\section*{Vibrational ladder climbing driven by a tunnelling current}

\subsection*{Statement}

An $\mathrm{O_2}$ molecule on Pt(111) is modelled by one coordinate, its azimuth $\varphi$ about the surface normal, moving in a truncated harmonic well with quantum $\hbar\omega$. Level $n$ is the first level at or above the barrier top, and a molecule that reaches it rotates into a new orientation at once. A tunnelling current $I$ at bias $V$ (both magnitudes, $e>0$) drives the rotation at the rate
\begin{equation}
R = n\,\Gamma_\uparrow\left(\frac{\Gamma_\uparrow}{\Gamma_\downarrow}\right)^{n-1},
\qquad \Gamma_\uparrow=\frac{\eta I}{e},
\label{eq:result}
\end{equation}
to leading order in $r=\Gamma_\uparrow/\Gamma_\downarrow$. Here $\Gamma_\uparrow$ is the rate of the step $0\to1$, $\Gamma_\downarrow$ that of the step $1\to0$, and $\eta$ the number of $0\to1$ excitations per tunnelling electron. Hence $R\propto I^n$, and the yield per electron is
\begin{equation}
Y=\frac{eR}{I}=n\,\eta\left(\frac{\eta I}{e\Gamma_\downarrow}\right)^{n-1}\propto I^{\,n-1}.
\label{eq:yield}
\end{equation}
The current drives the reaction if $eV>\hbar\omega$.

The premises are these:
\begin{itemize}
\item The temperature is zero, and the molecule starts in level 0.
\item Electrons couple linearly to $\varphi$, and rates follow from the golden rule in first order.
\item Harmonic matrix elements hold for all $n$ steps.
\item $\Gamma_\downarrow$ does not depend on $I$. At fixed $V$, neither does $\eta$.
\item The well is left through level $n$ alone.
\end{itemize}

\subsection*{Passage time of a ladder}

Let $\lambda_m$ be the rate of $m\to m+1$ and $\mu_m$ that of $m\to m-1$, with $\mu_0=0$. Let $\tau_m$ be the mean time to reach $m+1$ for the first time from $m$. The molecule stays in level $m$ for a mean time $1/(\lambda_m+\mu_m)$. With probability $\mu_m/(\lambda_m+\mu_m)$ it then falls, and needs a further $\tau_{m-1}+\tau_m$. Collecting the terms in $\tau_m$ gives
\begin{equation}
\lambda_m\tau_m = 1+\mu_m\tau_{m-1},\qquad \lambda_0\tau_0=1 .
\label{eq:recursion}
\end{equation}
The reaction rate is defined as the inverse of the mean total time,
\begin{equation}
R=\frac1T,\qquad T=\sum_{m=0}^{n-1}\tau_m .
\label{eq:passage}
\end{equation}

\subsection*{Wrong attempt}

\textbf{The calculation in this subsection is wrong.} It takes the same matrix element for every rung,
\begin{equation}
|\langle m+1|\varphi|m\rangle|^2=\varphi_0^2,\qquad \varphi_0^2=\frac{\hbar}{2J\omega}\qquad\text{(wrong)},
\label{eq:faulty}
\end{equation}
where $J$ is the moment of inertia. All upward rates then equal $\Gamma_\uparrow$ and all downward rates equal $\Gamma_\downarrow$. Equation~\eqref{eq:recursion} becomes $\Gamma_\uparrow\tau_m=1+\Gamma_\uparrow\tau_{m-1}/r$, so that
\begin{equation}
T_{\mathrm{wrong}}=\frac1{\Gamma_\uparrow}\sum_{m=0}^{n-1}\sum_{k=0}^{m}r^{-k}.
\end{equation}
For $r\to0$ the term $r^{-(n-1)}$ dominates, and the attempt ends with
\begin{equation}
R_{\mathrm{wrong}}=\Gamma_\uparrow\left(\frac{\Gamma_\uparrow}{\Gamma_\downarrow}\right)^{n-1}
\qquad\text{(wrong)}.
\label{eq:wrongrate}
\end{equation}

\subsection*{Symptom}

The matrix elements must satisfy closure. As $\varphi$ connects level $m$ with $m\pm1$ alone,
\begin{equation}
\langle m|\varphi^2|m\rangle=|\langle m+1|\varphi|m\rangle|^2+|\langle m-1|\varphi|m\rangle|^2 ,
\label{eq:closure}
\end{equation}
where the last term is absent for $m=0$. By the virial theorem the mean potential energy of a harmonic level is half its total energy:
\begin{equation}
\tfrac12J\omega^2\langle m|\varphi^2|m\rangle=\tfrac12\left(m+\tfrac12\right)\hbar\omega
\quad\Longrightarrow\quad
\langle m|\varphi^2|m\rangle=(2m+1)\varphi_0^2 .
\label{eq:virial}
\end{equation}
For $m=2$ this is $5\varphi_0^2$, whereas the attempt gives $2\varphi_0^2$. It gives $2\varphi_0^2$ for every $m\ge1$, as if the swing of the molecule did not grow with its energy.

The exponent of the current does not reveal the error, because \eqref{eq:result} and \eqref{eq:wrongrate} both scale as $I^n$.

\subsection*{Faulty line}

The fault is \eqref{eq:faulty}, which omits the factor $m+1$. With $\varphi=\varphi_0(b+b^\dagger)$ and $b^\dagger|m\rangle=\sqrt{m+1}\,|m+1\rangle$ the line reads
\begin{equation}
|\langle m+1|\varphi|m\rangle|^2=(m+1)\,\varphi_0^2 .
\label{eq:mended}
\end{equation}
Closure now gives $(m+1)+m=2m+1$, in agreement with \eqref{eq:virial}.

\subsection*{Mended derivation}

The levels are equally spaced, so each step exchanges the same energy with the electrons, and the electronic factor of the golden rule is the same for every rung. The rates therefore scale with \eqref{eq:mended}:
\begin{equation}
\lambda_m=(m+1)\Gamma_\uparrow,\qquad \mu_m=m\,\Gamma_\downarrow .
\label{eq:rates}
\end{equation}
Set $s_m=(m+1)\Gamma_\uparrow\tau_m$. Then $\mu_m\tau_{m-1}=s_{m-1}/r$, and \eqref{eq:recursion} becomes
\begin{equation}
s_m=1+\frac{s_{m-1}}r,\quad s_0=1
\quad\Longrightarrow\quad s_m=\sum_{k=0}^{m}r^{-k}.
\end{equation}
The mean total time is
\begin{equation}
T=\frac1{\Gamma_\uparrow}\sum_{m=0}^{n-1}\frac1{m+1}\sum_{k=0}^{m}r^{-k}.
\label{eq:full}
\end{equation}
For $r\to0$ the highest inverse power of $r$ dominates. It occurs once, at $m=k=n-1$, so that $T\to r^{-(n-1)}/(n\Gamma_\uparrow)$. Its inverse is \eqref{eq:result}, and inserting $\Gamma_\uparrow=\eta I/e$ gives \eqref{eq:yield}.

For the threshold, measure the electron energy $E$ from the Fermi level of the collecting electrode. The emitting electrode is filled up to $eV$. An electron that gives up $\hbar\omega$ must end in an empty state, which requires $E-\hbar\omega>0$. For $eV>\hbar\omega$ the allowed energies span
\begin{equation}
\int_0^{eV}\Theta(E-\hbar\omega)\,dE=eV-\hbar\omega ,
\label{eq:window}
\end{equation}
where $\Theta$ is the unit step function. For $eV\le\hbar\omega$ the span is zero, hence $\eta=0$ and $R=0$. The same condition holds on every rung, so the threshold lies at one quantum and not at the barrier height.

\subsection*{Size of the error for the rotating molecule}

The model molecule has an assumed quantum $\hbar\omega=$ 50 meV and an assumed barrier of 140 meV above level 0. The smallest integer $n$ for which $n\hbar\omega$ reaches the barrier is $n=3$. The bias is 80 mV, so one electron can supply one quantum but neither two quanta nor the barrier energy. With an assumed $\eta=$ 0.001 and an assumed lifetime $1/\Gamma_\downarrow=$ 1 ps, a current of 10 nA gives $\Gamma_\uparrow=$ 0.0624 $\mathrm{ns^{-1}}$ and $r=$ 62.4 parts per million.

\begin{center}
\begin{tabular}{lcc}
Current (nA) & $R$ from \eqref{eq:result} ($\mathrm{s^{-1}}$) & $R_{\mathrm{wrong}}$ from \eqref{eq:wrongrate} ($\mathrm{s^{-1}}$)\\
\hline
10 & 0.729 & 0.243\\
20.0 & 5.84 & 1.95
\end{tabular}
\end{center}

Doubling the current multiplies both columns by $2^3=8$. The wrong rate is too small by the factor $n=3$ in both rows. At the lower current the full sum \eqref{eq:full} gives a rate 0.016 percent below the leading-order result, so the terms dropped for small $r$ do not account for the factor.

The plot below shows the inverse of the mean total time for $n=3$, divided by $\Gamma_\uparrow r^{2}$, with the mended and with the wrong matrix elements; the vertical line marks the model molecule at 10 nA. For small $r$ the two curves level off at 3 and 1, the leading-order values of \eqref{eq:result} and \eqref{eq:wrongrate}. Towards $r=1$ both fall well below these values, and the leading order no longer suffices.

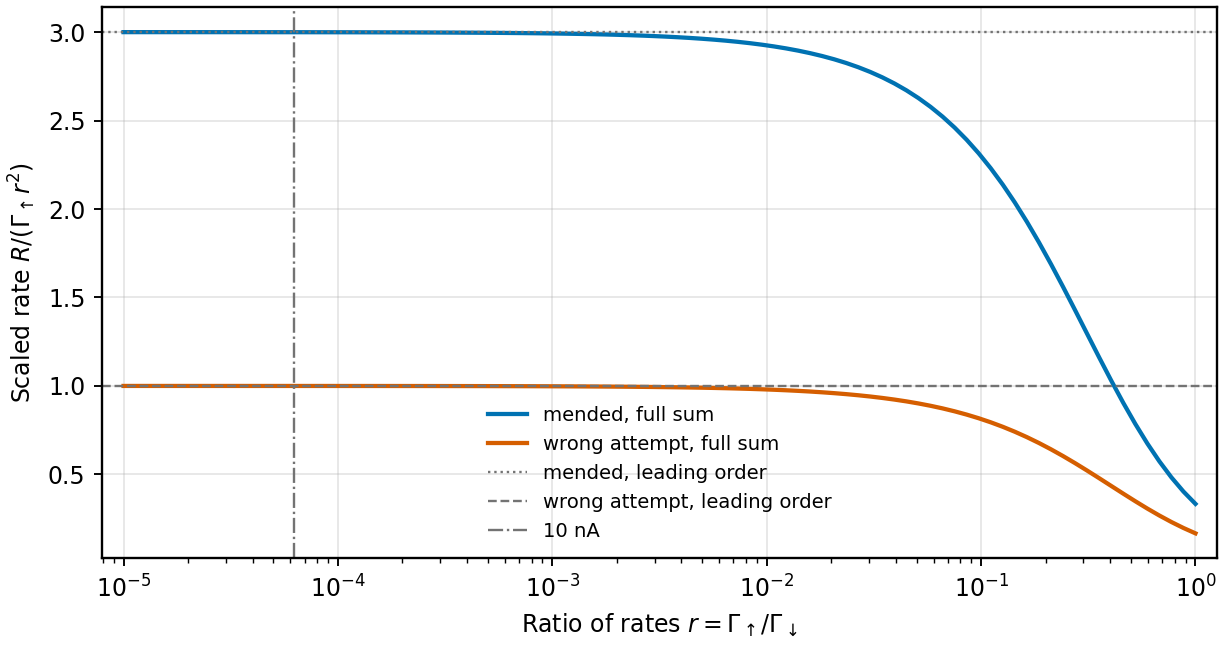

The error also passes into fitted parameters. Suppose a rate that obeys \eqref{eq:result} is fitted with \eqref{eq:wrongrate} at fixed $\Gamma_\downarrow$. Since both rates vary as $\eta^n$, the fitted $\eta$ is too large by the factor $n^{1/n}$, which is 1.44 for the model molecule.